Hydrogen 2p doublet at 0.3 T

PROBLEM

A hydrogen atom in a process plasma is modelled as isolated, in the 2p level, in a uniform static magnetic field B = 0.3 T along z. Find the energies of its six sublevels.

Model: fixed point nucleus, nonrelativistic 2p orbitals, first-order spin–orbit coupling, orbital and spin g factors 1 and 2. Nuclear spin, electric fields and the diamagnetic term are left out. L and S are in units of ħ. Energies are measured from the 2p level without spin–orbit coupling and field.

Data: α = 0.0072974, Hartree energy Eh = 27.211 eV, Bohr magneton μB = 0.057884 meV/T.

SOLUTION

Result. The Hamiltonian is

H = ζ L·S + b(Lz + 2Sz), with b = μB B and, for 2p, ζ = α²Eh/48.

For l ≥ 1, ζ > 0, b ≥ 0 and m = ml + ms, its energies are

E±(m) = −ζ/4 + bm ± ½√[b² + 2ζmb + ζ²(l+½)²] for |m| ≤ l − ½,
E = ζl/2 ± b(l+1) for m = ±(l+½).

Values for l = 1:

b = (0.057884 meV/T)(0.3 T) = 0.01737 meV
ζ = (0.0072974)² (27.211 eV)/48 = 0.03019 meV

The square root is 0.05363 meV for m = ½ and 0.04275 meV for m = −½. Hence:

m = 3/2: E = 0.04982 meV
m = 1/2: E+ = 0.02795 meV, E− = −0.02568 meV
m = −1/2: E+ = 0.005147 meV, E− = −0.03761 meV
m = −3/2: E = −0.01964 meV

Proof.

1. Coupling constant. For the Coulomb energy V = −e²/(4πε₀r), the spin–orbit operator is

[ħ²/(2me²c²)] (1/r)(dV/dr) L·S = (α²Eh a₀³/2) r⁻³ L·S.

The 2p radial function R = r exp(−r/2a₀)/(√24 a₀^(5/2)) gives

⟨r⁻³⟩ = ∫₀^∞ R² r⁻¹ dr = 1/(24a₀³),

so ζ = α²Eh/48.

2. Blocks. Since L·S = LzSz + ½(L₊S₋ + L₋S₊), H conserves m. For |m| ≤ l − ½, the states |ml = m−½, ms = ½⟩ and |ml = m+½, ms = −½⟩ span a block with elements

H₁₁ = ζ(m−½)/2 + b(m+½)
H₂₂ = −ζ(m+½)/2 + b(m−½)
H₁₂ = H₂₁ = (ζ/2)√[(l+½)² − m²].

The diagonal mean is −ζ/4 + bm, and half the diagonal difference is (b + ζm)/2. The eigenvalues are therefore

−ζ/4 + bm ± ½√[(b+ζm)² + ζ²(l+½)² − ζ²m²].

The terms in ζ²m² cancel, which gives E±(m).

3. End states. For m = ±(l+½) there is one state, with ml = ±l and ms = ±½. Its energy is ζ ml ms + b(ml + 2ms) = ζl/2 ± b(l+1).

Limits. To first order in b, E±(m) shifts by g m b with the Landé factor g = 1 ± 1/(2l+1), which is 4/3 or 2/3 for 2p. To first order in ζ, the energies become the Paschen–Back form b(ml + 2ms) + ζ ml ms, where E+ has ms = ½ and E− has ms = −½. At 0.3 T, b/ζ = 0.575 lies between ½ and 1, so the values above keep the full square root.

The plot below shows the six energies against the magnetic field, on a logarithmic field axis and with ζ fixed at its 2p value. At the weak-field end they gather into two groups, near ζ/2 and −ζ, and they fan out as the field grows. On the way down, the m = −3/2 level crosses both E− levels.

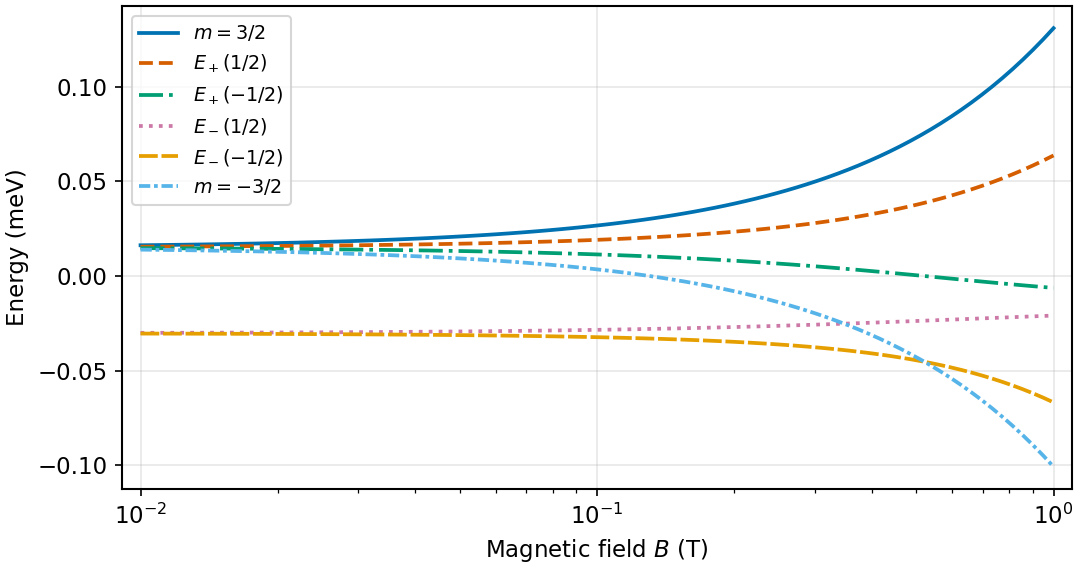

